# Inverting the photoemission self-energy: thermal limit of resolution

## 1. Premises and conventions

- Energies $\omega$ are measured from the Fermi level. Temperature enters as the energy $\tau=k_BT$. The variable $t$ conjugate to $\omega$ has the unit of inverse energy.
- $f(x)=1/(e^{x/\tau}+1)$ and $n(x)=1/(e^{x/\tau}-1)$ are the Fermi and Bose functions.
- The electron–phonon self-energy is taken to second order in the coupling $g$, with free propagators for the electrons and for phonons in equilibrium.
- The coupling function
$$\alpha^2F(\nu)=\sum_{k',\lambda}|g|^2\,\delta(\epsilon'-\epsilon_{k'})\,\delta(\nu-\Omega_\lambda)$$
is independent of $\epsilon'$ and of the initial momentum over the range used. It is bounded, vanishes above a highest phonon energy, and $\int_0^\infty \alpha^2F(\nu)\,d\nu/\nu$ is finite.
- Other scattering adds a constant to the width. Instrumental broadening is absent.

Write $\Gamma(\omega)=-\mathrm{Im}\,\Sigma(\omega+i0)=|\mathrm{Im}\,\Sigma|$.

**Reading $\Gamma$ from a spectrum.** Take a linear bare band $\epsilon_k=v(k-k_F)$, $v>0$, with a matrix element constant across the peak. At fixed $\omega$ the intensity is proportional to
$$\frac{f(\omega)\,\Gamma}{(\omega-\epsilon_k-\mathrm{Re}\,\Sigma)^2+\Gamma^2}.$$
The factor $f(\omega)$ does not depend on $k$. The profile in $k$ is therefore a Lorentzian whose full width at half maximum is $2\Gamma/v$, and $\Gamma$ is $v/2$ times that width.

## 2. The self-energy at finite temperature

For one final state of energy $\epsilon$ and one phonon of energy $\Omega$, the second-order term is $|g|^2S$ with
$$S=\tau\sum_m\frac{2\Omega}{\Omega^2+\nu_m^2}\,\frac{1}{i\omega_n-i\nu_m-\epsilon},\qquad \nu_m=2\pi m\tau,\quad \omega_n=(2n+1)\pi\tau .$$
(The integer index $n$ of $\omega_n$ is distinct from the function $n(x)$.)

The function $n(z)$ has poles at $z=i\nu_m$ with residue $\tau$. Define
$$h(z)=\frac{2\Omega}{\Omega^2-z^2}\,\frac{1}{i\omega_n-\epsilon-z}.$$
On large circles that avoid the poles, $h(z)n(z)$ decays as $|z|^{-3}$, so all residues add to zero. Hence $S$ is minus the sum of the residues of $h(z)n(z)$ at the poles of $h$. With $X=i\omega_n-\epsilon$ these are:

- at $z=\Omega$: $-n(\Omega)/(X-\Omega)$;
- at $z=-\Omega$: $n(-\Omega)/(X+\Omega)=-[n(\Omega)+1]/(X+\Omega)$;
- at $z=X$: $-n(X)\,2\Omega/(\Omega^2-X^2)$. Since $e^{i\omega_n/\tau}=-1$, $n(X)=-[1-f(\epsilon)]$. The residue is $-[1-f(\epsilon)]\left[\frac{1}{X-\Omega}-\frac{1}{X+\Omega}\right]$.

Therefore
$$S=\frac{n(\Omega)+1-f(\epsilon)}{i\omega_n-\epsilon-\Omega}+\frac{n(\Omega)+f(\epsilon)}{i\omega_n-\epsilon+\Omega}.$$

Continue $i\omega_n\to\omega+i0$ and use $\mathrm{Im}\,(y+i0)^{-1}=-\pi\delta(y)$. Summing over final states and phonons gives
$$\Gamma(\omega)=\pi\int_0^\infty d\nu\,\alpha^2F(\nu)\,[\,2n(\nu)+1-f(\omega-\nu)+f(\omega+\nu)\,].$$
With $1-f(\omega-\nu)=f(\nu-\omega)$,
$$\boxed{\;\Gamma(\omega)=\pi\int_0^\infty d\nu\,\alpha^2F(\nu)\,[\,2n(\nu)+f(\nu+\omega)+f(\nu-\omega)\,]\;}$$

This is even in $\omega$. The occupied side, $\omega<0$, therefore supplies $\Gamma$ at $|\omega|$, and $\omega>0$ is used below for the binding energy.

**Zero temperature.** For $\omega>0$ the bracket is 1 when $\nu<\omega$ and 0 when $\nu>\omega$. Thus $\Gamma=\pi\int_0^\omega\alpha^2F\,d\nu$, and where $\alpha^2F$ is continuous
$$\alpha^2F(\omega)=\frac1\pi\frac{d\Gamma}{d\omega}\qquad(\tau=0,\ \omega>0).$$

## 3. The derivative is a convolution

Let $K(x)=-f'(x)=\dfrac{1}{4\tau\cosh^2(x/2\tau)}$, an even function of unit area. The Bose term does not depend on $\omega$. Because $K$ is bounded and continuous, and $\alpha^2F$ is bounded with finite range, the derivative may be taken under the integral:
$$\frac{d\Gamma}{d\omega}=\pi\int_0^\infty d\nu\,\alpha^2F(\nu)\,[K(\omega-\nu)-K(\omega+\nu)].$$
Define the odd extension $A(\nu)=\alpha^2F(\nu)$ for $\nu>0$ and $A(-\nu)=-A(\nu)$. Substituting $\nu\to-\nu$ in the second term gives
$$\boxed{\;\frac1\pi\frac{d\Gamma}{d\omega}=\int_{-\infty}^{\infty}A(\nu)\,K(\omega-\nu)\,d\nu\;}$$

**Width of the kernel.** $K$ falls to half its maximum at $\cosh^2(x/2\tau)=2$, so $x=2\tau\ln(1+\sqrt2)$. The full width is $4\ln(1+\sqrt2)\,\tau$, which is 3.53 $\tau$.

**Fourier transform of the kernel.** Let $k(t)=\int K(\omega)e^{i\omega t}d\omega$ with $t>0$. Integrate around the rectangle with sides on $\mathrm{Im}\,\omega=0$ and $\mathrm{Im}\,\omega=2\pi\tau$. $K$ has period $2\pi i\tau$ and decays exponentially at the short sides, so
$$k(t)\,(1-e^{-2\pi\tau t})=2\pi i\,\mathrm{Res}_{\omega=i\pi\tau}\,[K(\omega)e^{i\omega t}].$$
With $\omega=i\pi\tau+z$, $f=1/(1-e^{z/\tau})=-\tau/z+\tfrac12+O(z)$, hence $K=-\tau/z^2+O(1)$. The residue is $-i\tau t\,e^{-\pi\tau t}$. Thus
$$k(t)=\frac{2\pi\tau t\,e^{-\pi\tau t}}{1-e^{-2\pi\tau t}}=\frac{\pi\tau t}{\sinh(\pi\tau t)}.$$

**Response to one oscillation.** Since $K$ is even, its convolution with $\sin(t\nu)$ is $k(t)\sin(t\omega)$. A component $b\sin(t\nu)$ of $A$ therefore contributes $\pi b\,k(t)\sin(t\omega)$ to $d\Gamma/d\omega$. Integration gives its contribution to $\Gamma$, up to a constant:
$$-G(t)\,b\cos(t\omega),\qquad G(t)=\frac{\pi k(t)}{t}=\frac{\pi^2\tau}{\sinh(\pi\tau t)} .$$
The factor $1/t$ from integration cancels the $t$ in $k(t)$. When $\pi\tau t\gg1$, $G$ falls as $2\pi^2\tau\,e^{-\pi\tau t}$.

## 4. Noise in direct inversion

Data $D_i$ are taken at the $N$ midpoints $\omega_i=(i-\tfrac12)\Delta$ of a window of length $L=N\Delta$. Their errors are independent and Gaussian, with standard deviation $\sigma$.

Let the model function $A$ be continued beyond the window as an odd function of period $2L$. The part with $|\nu|>L$ contributes to $\frac1\pi d\Gamma/d\omega$ at most $\max|A|\,[f(L-\omega)+f(L+\omega)]$, because $\int_x^\infty K\,dx'=f(x)$. This bound falls exponentially with the distance from the upper edge, measured in units of $\tau$.

With $t_j=j\pi/L$ and $1\le j\le N-1$, the functions $\cos(t_j\omega_i)$ are mutually orthogonal on the grid and orthogonal to a constant. So are the functions $\sin(t_j\omega_i)$ among themselves. Each has the sum of squares $N/2$.

If the data contain $c_j\cos(t_j\omega_i)$, then $c_j=(2/N)\sum_iD_i\cos(t_j\omega_i)$, with error variance $(4/N^2)\,\sigma^2\,(N/2)=2\sigma^2/N$. Direct inversion sets $b_j=-c_j/G(t_j)$. Its standard error is
$$\sqrt{\frac2N}\,\frac{\sigma}{G(t_j)}=\sqrt{\frac2N}\,\frac{\sigma\sinh(\pi\tau t_j)}{\pi^2\tau}.$$
When $\pi\tau t_j\gg1$ the noise grows as $e^{\pi\tau t_j}$. A cutoff in $t$ can be set from a statement of how large $b_j$ is expected to be. The entropy term supplies it.

## 5. Maximum-entropy inversion near the default

Let $A_i=A(\omega_i)>0$ in the window, with a constant default $m$. Let $P_i$ be the curve obtained by integrating the convolution of section 3, plus a free constant that absorbs all energy-independent scattering. Maximum entropy with weight $a$ minimises
$$Q=\sum_i\frac{(D_i-P_i)^2}{2\sigma^2}+a\sum_i\left[A_i\ln\frac{A_i}{m}-A_i+m\right].$$

Put $A_i=m+u_i$ with $|u_i|\ll m$. At $u=0$ the entropy bracket and its first derivative vanish, and its second derivative is $1/m$. To second order,
$$a\left[A_i\ln\frac{A_i}{m}-A_i+m\right]=\frac{u_i^2}{2q^2},\qquad q=\sqrt{m/a}.$$
With statistical weight $e^{-Q}$, $q$ is the prior standard deviation of $u_i$.

Expand $u_i=\sum_jb_j\sin(t_j\omega_i)$, and expand the data minus the default curve as a constant plus $\sum_jc_j\cos(t_j\omega_i)$. The free constant removes the constant part. Orthogonality then gives
$$Q=\text{const}+\frac N2\sum_j\left[\frac{(c_j+G_jb_j)^2}{2\sigma^2}+\frac{b_j^2}{2q^2}\right],\qquad G_j=G(t_j).$$
Setting $\partial Q/\partial b_j=0$,
$$b_j=-\frac{c_j}{G_j}\,W_j,\qquad W_j=\frac{1}{1+\sigma^2/(q^2G_j^2)}.$$

Noise-free data have $c_j=-G_jb_j^{\rm true}$. The extraction then returns $W_jb_j^{\rm true}$, so $W_j$ is the recovered fraction of the amplitude.

## 6. The resolution limit

Define the width of a structure as half a period, the distance from a maximum to the next minimum: $w=\pi/t$. Define also the signal-to-noise parameter
$$R=\frac{\pi^2\tau q}{\sigma}.$$
Inserting $G$ gives
$$W(w)=\frac{1}{1+\sinh^2(\pi^2\tau/w)/R^2}.$$
The ratio $\sinh(\pi^2\tau/w)/R$ is the standard error of direct inversion divided by the prior standard deviation $q\sqrt{2/N}$ of $b_j$. It equals 1 where $W=\tfrac12$. That point defines the resolution $\delta$:
$$\boxed{\;\delta=\frac{\pi^2k_BT}{\operatorname{arsinh}R}=\frac{\pi^2k_BT}{\ln\!\left(R+\sqrt{R^2+1}\right)}\;}$$

**High signal-to-noise.** For $R\gg1$, $R+\sqrt{R^2+1}\to2R$, and
$$\delta\simeq\frac{\pi^2k_BT}{\ln(2R)}.$$
The thermal energy sets the scale, and the quality of the data enters through a logarithm.

**Low temperature.** As $T\to0$ at fixed $\sigma$ and $q$, $\operatorname{arsinh}R\to R$ and $\delta\to\delta_0=\sigma/q$. This is the limit that noise sets on the $T=0$ derivative formula.

**Cooling at fixed $\sigma$ and $q$.** Write $\delta=\delta_0R/\operatorname{arsinh}R$ with $R=\pi^2\tau/\delta_0$. From $\operatorname{arsinh}R=\int_0^R ds/\sqrt{1+s^2}$,
$$\frac{R}{\sqrt{1+R^2}}<\operatorname{arsinh}R<R .$$
The right inequality gives $\delta>\delta_0$ at every $T>0$. The left one makes $d(R/\operatorname{arsinh}R)/dR$ positive. Cooling therefore lowers $\delta$ monotonically towards $\delta_0$.

**Price of a sharper spectrum.** To halve $\delta$ at fixed $T$ and $q$, $\operatorname{arsinh}R$ must double. The new parameter is $\sinh(2\operatorname{arsinh}R)=2R\sqrt{1+R^2}$, so $\sigma$ must fall by the factor $2\sqrt{1+R^2}$. If $M$ independent repeats reduce $\sigma$ by $\sqrt M$, this takes $M=4(1+R^2)$ repeats.

## 7. Illustration: a wiring-metal film at 30 K

Consider a model surface band on a film of wiring metal at $T=$ 30 K that satisfies the premises above. The following parameters are assumed:

- $N=$ 80 points with spacing $\Delta=$ 1 meV;
- noise $\sigma=$ 0.2 meV in $\Gamma$ per point;
- default $m=$ 0.5 and entropy weight $a=$ 50.

**Scales.** The thermal energy is $k_BT=$ 2.59 meV. The kernel $K$ has a full width of 9.11 meV. The prior spread is $q=\sqrt{m/a}=$ 0.100, which gives $R=$ 12.8.

**Resolution.**
$$\delta=\frac{\pi^2k_BT}{\operatorname{arsinh}R}$$
is 7.87 meV. The logarithmic form $\pi^2k_BT/\ln(2R)$ gives 7.88 meV. At the same $\sigma$ and $q$, the zero-temperature limit $\delta_0$ is 2.00 meV.

The resolution $\delta$ is plotted against temperature, with $\sigma=$ 0.2 meV and $q=$ 0.100 held fixed, together with its high signal-to-noise form and the limit $\delta_0$. On cooling, the full result falls and levels off towards $\delta_0$. The logarithmic form follows it closely at high temperature but separates from it on cooling and finally turns upwards.

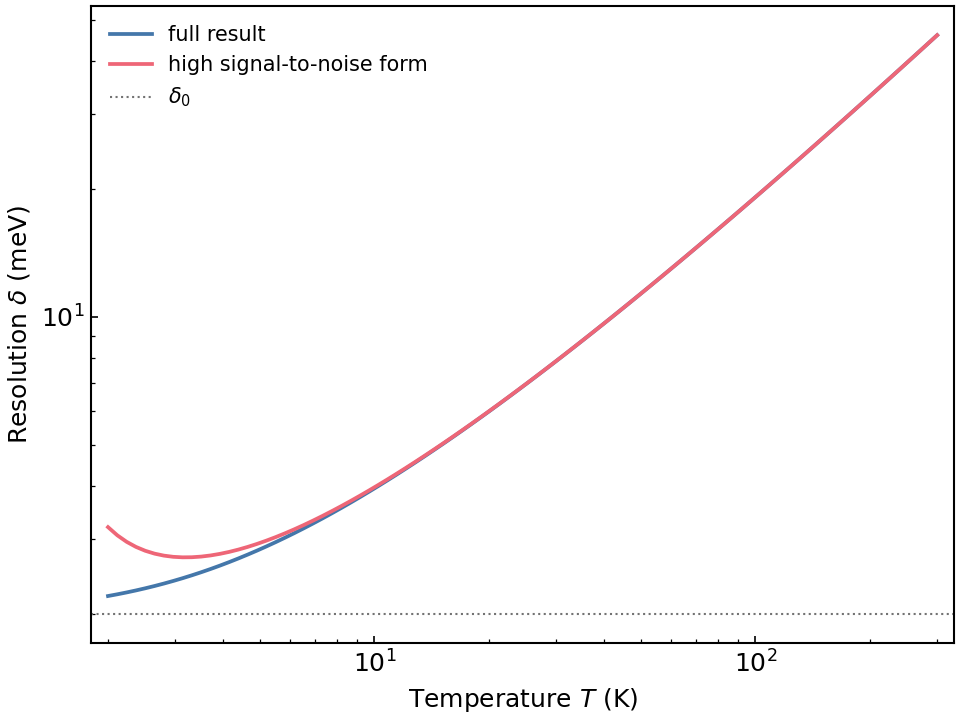

**Two components of the spectrum**, with $w_j=L/j$:

| $j$ | $w_j$ (meV) | direct-inversion error / prior spread | recovered fraction $W_j$ |
|---|---|---|---|
| 5 | 16.0 | 0.185 | 0.967 |
| 16 | 5.00 | 6.45 | 0.0235 |

The broad component has $w_j>\delta$, and more than nine tenths of its amplitude is recovered. The narrow one has $w_j<\delta$, and less than a tenth survives.

**Halving $\delta$ at this temperature** requires the noise to fall by a factor of 25.6, to 0.00781 meV per point. By averaging independent repeats, this takes about 655 times as many spectra.